# Top-edge fringe between a gate and a trench contact

A contact and a gate stand side by side like two walls. A uniform field between them would give a parallel-plate capacitance, and the open top adds charge on the walls and on the top faces. This guide finds that extra charge. At each **Predict** line, stop and write down an answer before reading on.

**Model and conventions.** The cross-section does not change along the gate width, and every capacitance $C'$ is per unit length in that direction. The dielectric has uniform absolute permittivity $\varepsilon$ and no free charge. The contact fills $x\ge s/2,\ y\le 0$ and is at potential $V$. The gate fills $x\le -s/2,\ y\le 0$ and is at potential 0. Both are equipotentials.

Charge is counted on the contact wall from the corner down to depth $h$, and on the contact top from the corner out to distance $w$. The model continues the wall below $h$ and the top beyond $w$, so no bottom edge or outer edge enters. $C'$ is the counted charge per unit length divided by $V$. The target is its form for $h\gg s$ and $w\gg s$.

## Problem 1: Flatten the boundary

Find a conformal map $z(t)$, with $z=x+iy$, from the upper half of the $t$-plane to the dielectric region. Send the deep end of the slot to $t=0$, the contact corner to $t=1$ and the far region above the electrodes to $t=\infty$.

**Predict:** where does the gate corner go?

### Solution

The region is its own mirror image in $x=0$, which corresponds to $t\to-\bar t$. The gate corner therefore sits at $t=-1$.

The Schwarz–Christoffel formula gives $dz/dt$ a factor $(t-t_k)^{\alpha_k/\pi-1}$ for each vertex with interior angle $\alpha_k$, measured inside the dielectric.

- Each corner has $\alpha=3\pi/2$, hence exponent $1/2$.
- The deep end of the slot, between parallel walls, has $\alpha=0$, hence exponent $-1$.

So

$$\frac{dz}{dt}=A\,\frac{\sqrt{t^2-1}}{t},$$

with the root positive for $t>1$ and continued through the upper half-plane. For $-1<t<1$ the root is $i\sqrt{1-t^2}$.

The slot width fixes $A$. Follow the half circle $t=\rho e^{i\theta}$ from $\theta=0$ to $\pi$, with $0<\rho<1$. It starts on the contact wall and ends at the mirror point on the gate wall, so $z$ changes by $-s$. Since $dt/t=i\,d\theta$,

$$-s=A\int_0^\pi i\sqrt{1-\rho^2e^{2i\theta}}\;i\,d\theta=-\pi A .$$

The last step expands the root in powers of $\rho^2e^{2i\theta}$. Each power beyond the constant 1 integrates to zero over the half circle. Hence $A=s/\pi$.

## Problem 2: Turn position into charge

Find the charge per unit length on the part of the contact between $t_1$ and $t_2$, where $0<t_1<t_2$.

**Predict:** the contact is now the positive real axis and the gate the negative one. Which simple function of $t$ is constant on each?

### Solution

The polar angle $\arg t$ is 0 on the contact and $\pi$ on the gate. It is the imaginary part of $\ln t$, so it is harmonic. The bounded potential with the required boundary values is

$$\phi=V\left(1-\frac{\arg t}{\pi}\right).$$

Write $t=u+iv$. On the contact the normal into the dielectric points along $+v$, and there

$$-\frac{\partial\phi}{\partial v}\bigg|_{v=0}=\frac{V}{\pi}\,\frac{\partial}{\partial v}\arctan\frac vu\bigg|_{v=0}=\frac{V}{\pi u}.$$

A conformal map multiplies boundary lengths by $|dz/dt|$ and divides normal fields by the same factor. The flux through a boundary piece is therefore the same in both planes, and

$$Q'=\varepsilon\int_{t_1}^{t_2}\frac{V}{\pi u}\,du=\frac{\varepsilon V}{\pi}\ln\frac{t_2}{t_1}.$$

The field lines are the half circles $|t|=\text{const}$. A line leaving the contact at $t$ reaches the gate at $-t$, its mirror point. Counting out to $w$ on the contact thus also counts out to $w$ on the gate.

## Problem 3: Count the wall

Find the charge on the contact wall from the corner down to depth $h\gg s$.

**Predict:** a uniform slot field would give $\varepsilon Vh/s$. Does the open top raise or lower the charge on the wall?

### Solution

Let $t=a$ mark depth $h$, with $0<a<1$. Integrating the map from $a$ to the corner gives

$$h=\frac s\pi\int_a^1\frac{\sqrt{1-t^2}}{t}\,dt=\frac s\pi\left[\ln\frac{1+q}{a}-q\right],\qquad q=\sqrt{1-a^2}.$$

By Problem 2 the wall charge is $(\varepsilon V/\pi)\ln(1/a)$. Solving the depth relation for this logarithm,

$$\ln\frac1a=\frac{\pi h}{s}+q-\ln(1+q).$$

For $h\gg s$, $a$ tends to 0 and $q$ to 1, so

$$\frac{Q'_{\rm wall}}{V}\simeq\frac{\varepsilon h}{s}+\frac{\varepsilon}{\pi}(1-\ln 2).$$

Since $\ln 2<1$, the open top raises the wall charge.

How fast is this form reached? For small $a$, $q-\ln(1+q)=1-\ln2-a^2/4+\dots$, and to leading order $a=2e^{-1-\pi h/s}$. The first neglected term in $\ln(1/a)$ is therefore $-e^{-2-2\pi h/s}$, which falls exponentially with $h/s$.

## Problem 4: Count the top

Find the charge on the contact top from the corner out to distance $w\gg s$.

**Predict:** does this charge settle to a finite value as $w$ grows?

### Solution

Let $t=b>1$ mark distance $w$. Then

$$w=\frac s\pi\int_1^b\frac{\sqrt{t^2-1}}{t}\,dt=\frac s\pi\left[\sqrt{b^2-1}-\arccos\frac1b\right].$$

For large $b$ the bracket is $b-\pi/2+O(1/b)$. Inverting,

$$b=\frac{\pi w}{s}+\frac\pi2+O\!\left(\frac sw\right),\qquad
\ln b=\ln\frac{\pi w}{s}+\frac{s}{2w}+O\!\left(\frac{s^2}{w^2}\right).$$

The top charge follows from Problem 2 with $t_1=1$ and $t_2=b$:

$$\frac{Q'_{\rm top}}{V}=\frac\varepsilon\pi\ln b\simeq\frac{\varepsilon}{\pi}\ln\frac{\pi w}{s}.$$

It does not settle: it grows as the logarithm of $w$. The counting distance must therefore be part of the definition of $C'$.

## Problem 5: Assemble the result

Add the two charges. Then decide what happens to the fringe share of $C'$ when the spacing $s$ shrinks at fixed $h$ and $w$.

**Predict:** the fringe term contains $\ln(1/s)$, so it grows as $s$ shrinks. Does its share grow too?

### Solution

The constants combine through $\ln(\pi w/s)-\ln2=\ln(\pi w/2s)$:

$$\boxed{C'\simeq\frac{\varepsilon h}{s}+\frac{\varepsilon}{\pi}\left[1+\ln\frac{\pi w}{2s}\right]}\qquad(h\gg s,\ w\gg s).$$

The leading neglected term from the top is $+\varepsilon s/(2\pi w)$, and that from the wall is $-(\varepsilon/\pi)e^{-2-2\pi h/s}$.

The fringe acts like extra wall height in a uniform slot field. Setting $\varepsilon\,\Delta h/s$ equal to the second term gives

$$\Delta h=\frac s\pi\left[1+\ln\frac{\pi w}{2s}\right].$$

The ratio of fringe to plate term is $r=\Delta h/h$, and the fringe share of the total is $r/(1+r)$, which rises with $r$. Differentiating,

$$\frac{dr}{ds}=\frac{1}{\pi h}\ln\frac{\pi w}{2s}>0\quad\text{for } w\gg s .$$

Thus a smaller spacing gives a smaller share. Halving $s$ doubles the plate term, while the fringe term gains $(\varepsilon/\pi)\ln2$.

## Problem 6: A cobalt trench contact beside a FinFET gate

A cobalt trench contact faces a FinFET gate across a low-k dielectric. Treat both as the equipotentials of the model. The spacing is $s=$ 5 nm, the common height $h=$ 60 nm and the counted top width $w=$ 50 nm. The two run side by side for 200 nm. The dielectric has an assumed relative permittivity of 3, so $\varepsilon$ is this number times $\varepsilon_0$.

Find the plate term, the fringe term and the total coupling. Then check the boxed formula against the map without the large-$h$ and large-$w$ expansions.

**Predict:** will the boxed formula come out below or above the unexpanded value?

### Solution

Insert the dimensions into the two terms:

| Quantity | Value |
|---|---|
| Plate term $\varepsilon h/s$ | 319 pF/m |
| Fringe term | 31.7 pF/m |
| Total $C'$ | 350 pF/m |
| Fringe share of total | 9.06 % |
| Equivalent extra height $\Delta h$ | 5.97 nm |

Over the full run the coupling is 0.0701 fF. In this model the cobalt enters through its shape and its constant potential. The permittivity is assumed, so the capacitances belong to the model. The share and $\Delta h$ do not depend on that choice, because $\varepsilon$ cancels in both.

For the check, solve the relations of Problems 3 and 4 numerically for $a$ and $b$, and use

$$C'_{\rm map}=\frac{\varepsilon}{\pi}\ln\frac ba .$$

This gives 350.9 pF/m, against 350.5 pF/m from the boxed formula. The formula is lower by 0.12 %. The sign is that of the neglected top term $+\varepsilon s/(2\pi w)$. Its value, 0.42 pF/m, matches the difference of 0.41 pF/m to within a twentieth.

**Predict once more:** the spacing is halved to 2.50 nm, with all else unchanged. What happens to the total and to the fringe share?

The total rises to 675 pF/m, while the fringe share falls to 5.57 %, as the sign of $dr/ds$ in Problem 5 requires.

The step in Problem 5 from $dr/ds>0$ to a smaller fringe share at smaller spacing is illustrated by plotting that share against $s$, with $h=$ 60 nm and $w=$ 50 nm held fixed. For the unexpanded map, the fringe is everything beyond the plate term $\varepsilon h/s$. Both curves fall as $s$ shrinks and nearly coincide at small spacing, while the boxed formula drops visibly below the map as $s$ approaches $w$.

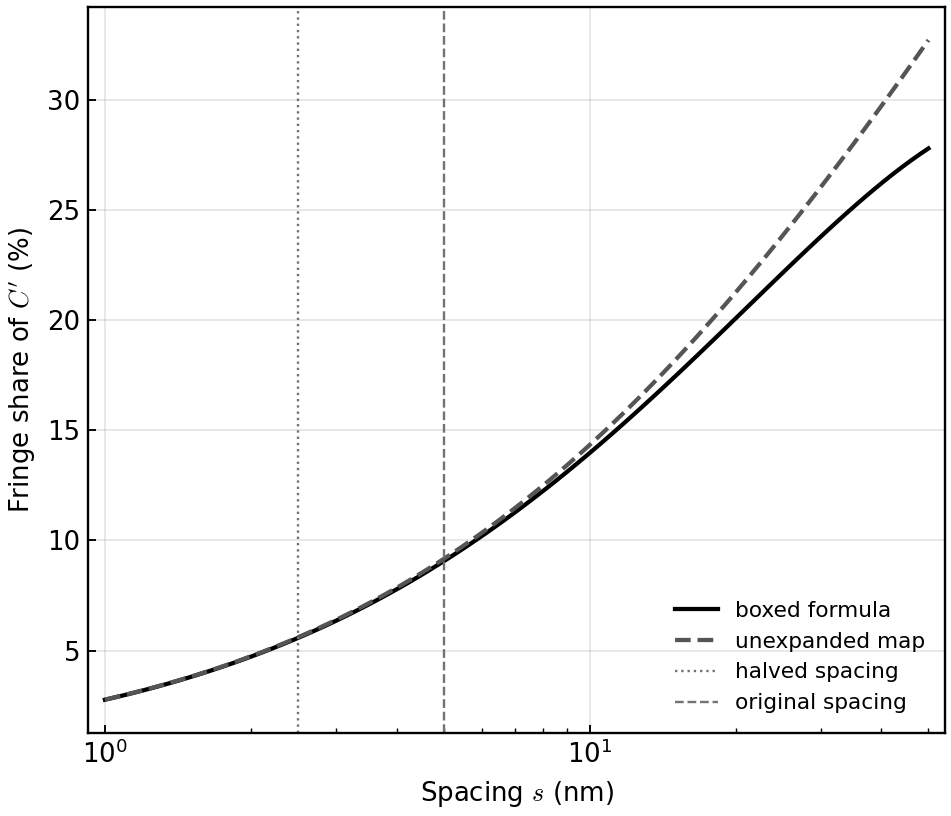

